# Euler–Poisson equation, natural end conditions and buckling load

## Premises and energy

I take a straight beam of length $L$ with a uniform rectangular section of width $b$ and thickness $h$. The coordinate $x$ is arc length along the axis, $z$ is distance from the midplane across the thickness, and $w(x)$ is the transverse deflection. Primes denote $d/dx$. My premises are these.

1. The beam bends in the plane of its length and thickness, without twist. Sections stay plane and normal to the axis, and the axis keeps its length.
2. The stress is uniaxial and linear in the strain, with Young's modulus $E$ along the axis.
3. The energy is kept to second order in $w$.
4. The loads keep their size and direction. They are a compressive axial force $P\ge0$ at $x=L$, a smooth transverse force per length $q(x)$, and a transverse force $F$ at $x=L$. Both $q$ and $F$ count positive along $w$, and both end forces act on the axis.
5. The end $x=0$ is held axially, while the end $x=L$ can slide axially.

By premises 1 and 3 the bending strain is $-zw''$. Integrating the energy density $Ez^2w''^2/2$ over the section gives $EIw''^2/2$ per length, where

$$I=b\int_{-h/2}^{h/2}z^2\,dz=\frac{bh^3}{12}.$$

An element $dx$ has axial projection $\sqrt{1-w'^2}\,dx$. To second order the ends therefore approach each other by $\tfrac12\int_0^L w'^2dx$, and the force $P$ does work through this distance. Subtracting the work of all loads from the bending energy, I obtain the potential energy

$$\Pi[w]=\int_0^L\left[\tfrac12EI\,w''^2-\tfrac12P\,w'^2-qw\right]dx-F\,w(L).\tag{1}$$

I define an equilibrium as a stationary point of $\Pi$ among the shapes that the supports allow. I call it stable if it is a strict minimum.

## The Euler–Poisson equation

I first vary a general functional $J[w]=\int_0^L f(x,w,w',w'')\,dx$, with $f$ smooth and $w$ four times continuously differentiable. I replace $w$ by $w+\epsilon\eta$. The variation $\eta$ is admissible if it has two continuous derivatives, vanishes at an end where $w$ is prescribed, and has zero slope at an end where $w'$ is prescribed. With subscripts for partial derivatives, differentiation at $\epsilon=0$ gives

$$\delta J=\int_0^L\left(f_w\,\eta+f_{w'}\,\eta'+f_{w''}\,\eta''\right)dx.$$

I integrate the second term by parts once and the third term twice:

$$\int_0^L f_{w'}\eta'\,dx=\big[f_{w'}\eta\big]_0^L-\int_0^L\frac{df_{w'}}{dx}\,\eta\,dx,$$

$$\int_0^L f_{w''}\eta''\,dx=\left[f_{w''}\eta'-\frac{df_{w''}}{dx}\,\eta\right]_0^L+\int_0^L\frac{d^2f_{w''}}{dx^2}\,\eta\,dx.$$

Collecting terms,

$$\delta J=\int_0^L\mathcal E\,\eta\,dx+\left[\left(f_{w'}-\frac{df_{w''}}{dx}\right)\eta+f_{w''}\,\eta'\right]_0^L,\tag{2}$$

where $\mathcal E=f_w-df_{w'}/dx+d^2f_{w''}/dx^2$.

Suppose that $\delta J=0$ for every admissible $\eta$, but that $\mathcal E\ne0$ at some interior point. By continuity $\mathcal E$ keeps one sign on an interior interval $(x_1,x_2)$. I choose $\eta=(x-x_1)^3(x_2-x)^3$ there and $\eta=0$ elsewhere. This variation is admissible, removes the boundary terms and makes the integral in (2) nonzero, which is a contradiction. Hence the Euler–Poisson equation holds:

$$f_w-\frac{d}{dx}f_{w'}+\frac{d^2}{dx^2}f_{w''}=0.\tag{3}$$

The tip term in (1) adds $-F\eta(L)$ to the variation and vanishes for this choice of $\eta$, so (3) applies to the beam. There $f_w=-q$, $f_{w'}=-Pw'$ and $f_{w''}=EIw''$, which gives

$$EI\,w''''+P\,w''=q.\tag{4}$$

## Natural end conditions

Once (4) holds, the variation reduces to its boundary part:

$$\delta\Pi=\Big[EIw''\,\eta'-\big(EIw'''+Pw'\big)\eta\Big]_0^L-F\,\eta(L).\tag{5}$$

A cubic polynomial can take any four values of $\eta(0)$, $\eta'(0)$, $\eta(L)$ and $\eta'(L)$. I can therefore make any one unconstrained end value nonzero while the other three vanish, and its coefficient in (5) must be zero. At $x=L$ this gives:

| End | Imposed by the support | Natural conditions |
|---|---|---|
| clamped | $w=0$, $w'=0$ | none |
| pinned | $w=0$ | $w''=0$ |
| free | none | $w''=0$, $EIw'''+Pw'=-F$ |

At $x=0$ the same conditions hold with $F$ omitted. Each end thus supplies two conditions for the fourth-order equation. At a free end without transverse force they are

$$w''=0,\qquad EI\,w'''+P\,w'=0.\tag{6}$$

To interpret the second condition I define $V=-(EIw'''+Pw')$. Equation (4) says $V'=-q$, and at a free tip $V(L)=F$. Integration gives $V(x)=F+\int_x^Lq(s)\,ds$, so $V$ is the total transverse load carried by the section at $x$.

## Stability as an eigenvalue problem

I consider four pairs of supports, naming the end $x=0$ first: clamped–free, pinned–pinned, clamped–pinned and clamped–clamped. Since $\Pi$ is a quadratic plus a linear functional, and $\delta\Pi=0$ at an equilibrium $w$,

$$\Pi[w+\eta]-\Pi[w]=Q[\eta]=\tfrac12\int_0^L\left(EI\,\eta''^2-P\,\eta'^2\right)dx.$$

In all four cases $\eta(0)=0$, so a nonzero $\eta$ has $\int_0^L\eta'^2dx>0$. I may then define

$$R[\eta]=\frac{EI\int_0^L\eta''^2\,dx}{\int_0^L\eta'^2\,dx},\qquad P_c=\inf_\eta R[\eta],\tag{7}$$

and write $Q=\tfrac12(R-P)\int_0^L\eta'^2dx$. For $P<P_c$, every nonzero variation raises the energy, so the equilibrium is stable and unique. For $P>P_c$, some variation has $Q<0$, and its multiples lower the energy without bound. Thus $P_c$ is the buckling load.

This load is positive. The slope $\eta'$ vanishes somewhere, either at a clamp or, between two pins, by Rolle's theorem. Integrating $\eta''$ from that point and using the Cauchy–Schwarz inequality gives $\eta'(x)^2\le L\int_0^L\eta''^2dx$. A further integration gives $P_c\ge EI/L^2$.

To show that the infimum is attained, I work in the Sobolev space $H^2$ of functions with square-integrable second derivative. A minimising sequence normalised to $\int_0^L\eta'^2dx=1$ is bounded in $H^2$. By the Rellich–Kondrachov theorem on a bounded interval, a subsequence converges weakly in $H^2$, with values and slopes converging uniformly. The limit keeps the support conditions and the normalisation. Since $\int_0^L\eta''^2dx$ is weakly lower semicontinuous, the limit is a minimiser.

At $P=P_c$ this minimiser gives $Q$ its least value, zero, so it makes $Q$ stationary. It solves (4) with $q=0$ in the weak sense, and it is smooth because the coefficients are constant. It therefore obeys the natural conditions with $F=0$.

Conversely, let $w\ne0$ solve the problem with $q=F=0$ at some load $P$. Choosing $\eta=w$ in $\delta\Pi=0$ gives $Q[w]=0$, so $P=R[w]\ge P_c$. Hence **$P_c$ is the smallest load at which the homogeneous problem has a nonzero solution.**

## The four critical loads

I put $\kappa=\sqrt{P/EI}$ and $u=\kappa L$, so that $P=u^2EI/L^2$. For $q=0$ and $P>0$, the general solution of (4) is

$$w=A+B\kappa x+C\cos\kappa x+D\sin\kappa x.$$

**Pinned–pinned.** The conditions $w(0)=w''(0)=0$ give $A=C=0$. Then $w''(L)=0$ gives $D\sin u=0$, and $w(L)=0$ gives $B=0$. A nonzero solution needs $\sin u=0$, whose smallest positive root is $u=\pi$.

In the other three cases the clamp at $x=0$ requires $A=-C$ and $B=-D$. Therefore

$$w=C(\cos\kappa x-1)+D(\sin\kappa x-\kappa x),\tag{8}$$

$$w''=-\kappa^2(C\cos\kappa x+D\sin\kappa x),\qquad w'''+\kappa^2w'=-D\kappa^3.\tag{9}$$

**Clamped–free.** By (9), the second condition in (6) gives $D=0$. The first then gives $C\cos u=0$, so the smallest root is $u=\pi/2$.

The term $Pw'$ in (6) is essential to this result. Without it the two conditions would read $C\cos u+D\sin u=0$ and $C\sin u-D\cos u=0$. Their determinant is $-1$, so they would give no buckled shape at any load.

**Clamped–pinned.** The conditions $w(L)=w''(L)=0$ read

$$C(\cos u-1)+D(\sin u-u)=0,\qquad C\cos u+D\sin u=0.$$

Their determinant is $\Delta(u)=u\cos u-\sin u$, with derivative $-u\sin u$. It falls from $0$ to $-\pi$ on $(0,\pi)$ and then rises monotonically to $1$ at $3\pi/2$. Its first positive zero $u_*$ thus lies between $\pi$ and $3\pi/2$ and solves $\tan u_*=u_*$. Numerically, $u_*$ = 4.4934.

**Clamped–clamped.** I keep the first of those two equations and replace the second by $w'(L)=0$, that is, $-C\sin u+D(\cos u-1)=0$. The determinant becomes

$$2-2\cos u-u\sin u=-4\sin(u/2)\,\Delta(u/2).$$

The sine first vanishes at $u=2\pi$ and the last factor at $u=2u_*>2\pi$. The smallest root is $2\pi$.

Writing each load as $P_c=\gamma\,\pi^2EI/L^2$, with $\gamma=(u/\pi)^2$, I have:

| Supports | Smallest root $u$ | Factor $\gamma$ |
|---|---|---|
| clamped–free | $\pi/2$ | $1/4$ |
| pinned–pinned | $\pi$ | $1$ |
| clamped–pinned | $u_*$ | 2.046 |
| clamped–clamped | $2\pi$ | $4$ |

## Cantilever with a tip force

I return to the clamped–free beam, now with $q=0$, $F\ne0$ and $0<P<P_c$. The natural condition $EIw'''+Pw'=-F$ and (9) give $D=F/(EI\kappa^3)$. The condition $w''(L)=0$ gives $C=-D\tan u$. Equation (8) becomes

$$w(x)=\frac{F}{EI\kappa^3}\big[\tan u\,(1-\cos\kappa x)+\sin\kappa x-\kappa x\big].\tag{10}$$

At the tip the bracket equals $\tan u-u$, so

$$w(L)=\frac{F}{k_0}\,g,\qquad k_0=\frac{3EI}{L^3},\qquad g=\frac{3(\tan u-u)}{u^3}.\tag{11}$$

Since $\tan u=u+u^3/3+\dots$, the factor $g$ tends to $1$ as $P\to0$. Thus $k_0$ is the tip stiffness without axial load, and $k=F/w(L)=k_0/g$ is the stiffness with it.

The curvature from (10) is $F\sin(u-\kappa x)/(EI\kappa\cos u)$, which keeps one sign along the beam. The slope is therefore largest in magnitude at the tip, where

$$w'(L)=\frac FP\left(\frac1{\cos u}-1\right).\tag{12}$$

To connect the stiffness with buckling, I expand in the clamped–free solutions $\phi_m=1-\cos(u_mx/L)$, where $u_m=m\pi/2$ and $m$ is odd and positive. These cosines are the Sturm–Liouville eigenfunctions with zero slope at $0$ and zero value at $L$, so they are complete. Expanding $w''$ in them and integrating twice from the clamp gives $w=\sum_ma_m\phi_m$. Direct evaluation gives $\phi_m(L)=1$ and

$$\int_0^L\phi_m'\phi_n'\,dx=\frac{u_m^2}{2L}\,\delta_{mn},\qquad\int_0^L\phi_m''\phi_n''\,dx=\frac{u_m^4}{2L^3}\,\delta_{mn}.$$

The energy (1) then separates:

$$\Pi=\sum_m\left[\frac{EI}{4L^3}\,u_m^2\,(u_m^2-u^2)\,a_m^2-Fa_m\right].$$

Minimising each term gives $a_m=2FL^3/[EI\,u_m^2(u_m^2-u^2)]$. I sum these to get $w(L)$ and introduce $p=P/P_c=(2u/\pi)^2$:

$$g=\sum_{m\ \mathrm{odd}}\frac{c_m}{1-p/m^2},\qquad c_m=\frac{96}{\pi^4m^4}.\tag{13}$$

The weights $c_m$ are positive, and they sum to $1$ because $g=1$ at $p=0$. For $0\le p<1$, each factor $1/(1-p/m^2)$ lies between $1$ and $1/(1-p)$. Keeping the first term as it stands and bounding the others, I find

$$\frac{c_1}{1-p}+1-c_1\;\le\;g\;\le\;\frac1{1-p}.\tag{14}$$

The terms with $m\ge3$ stay finite as $p\to1$, so $(1-p)g\to c_1$. The tip stiffness therefore vanishes linearly at the buckling load: $k\sim(\pi^4/96)\,k_0\,(1-P/P_c)$.

As the axial load $p=P/P_c$ rises from $0$ to $1$, the relative stiffness $k/k_0=1/g$ from (11) falls from $1$ to $0$, as the figure shows together with this asymptote. The fall is almost linear over the whole range, because the first mode carries the weight $c_1$ = 0.986 in (13). Even at $p=0$ the asymptote lies only 1.5 % above the exact value.

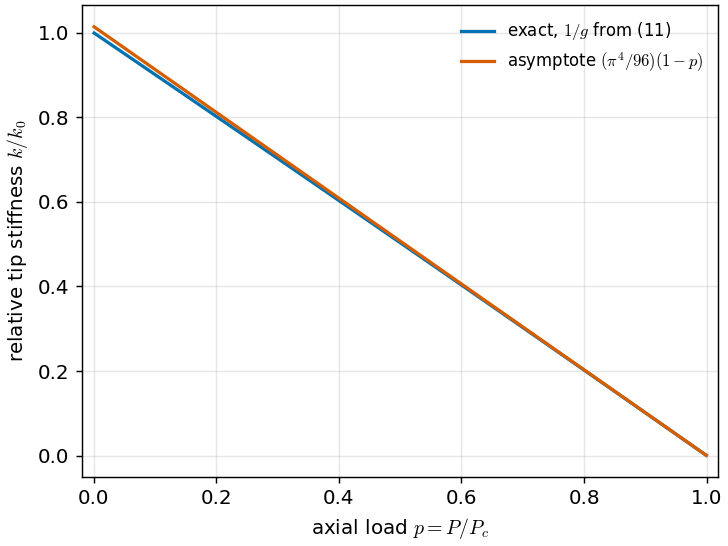

## Numerical illustration: a silicon AFM cantilever

I model the cantilever of an atomic force microscope (AFM) as a clamped–free silicon beam obeying premises 1 to 5. I assume an axis along $[110]$ and the dimensions $L$ = 200 µm, $b$ = 30 µm and $h$ = 3 µm. The results belong to this model. The elastic constants are compiled values (Oses 2018, temperature not stated): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

In the cubic axes, a uniaxial stress $\sigma$ along $[110]$ has components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$. By symmetry the tensor strains obey $\varepsilon_{22}=\varepsilon_{11}$, and Hooke's law reads

$$(C_{11}+C_{12})\varepsilon_{11}+C_{12}\varepsilon_{33}=\frac\sigma2,\qquad2C_{12}\varepsilon_{11}+C_{11}\varepsilon_{33}=0,\qquad2C_{44}\varepsilon_{12}=\frac\sigma2.$$

The strain along the axis is $\varepsilon_{11}+\varepsilon_{12}=\sigma/E$. Eliminating $\varepsilon_{33}$ gives

$$\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}}.$$

Hence $E$ = 169 GPa. With $I$ = 67.5 µm⁴, the stiffness without axial load is $k_0$ = 4.28 N/m. The buckling load $\pi^2EI/(4L^2)$ is $P_c$ = 0.703 mN.

I apply a transverse tip force $F$ = 50 nN. Acting alone, it deflects the tip by 11.7 nm.

I then add an axial tip force $P$ = 0.35 mN, which gives $p$ = 0.498 and $u$ = 1.108. Equation (11) yields $g$ = 1.977, between the bounds 1.976 and 1.990 from (14). The largest slope, from (12), is 1.77 × 10⁻⁴. Since $p<1$, the equilibrium is stable. The axial force lowers the tip stiffness to $k$ = 2.16 N/m and about doubles the deflection, to $w(L)$ = 23.1 nm.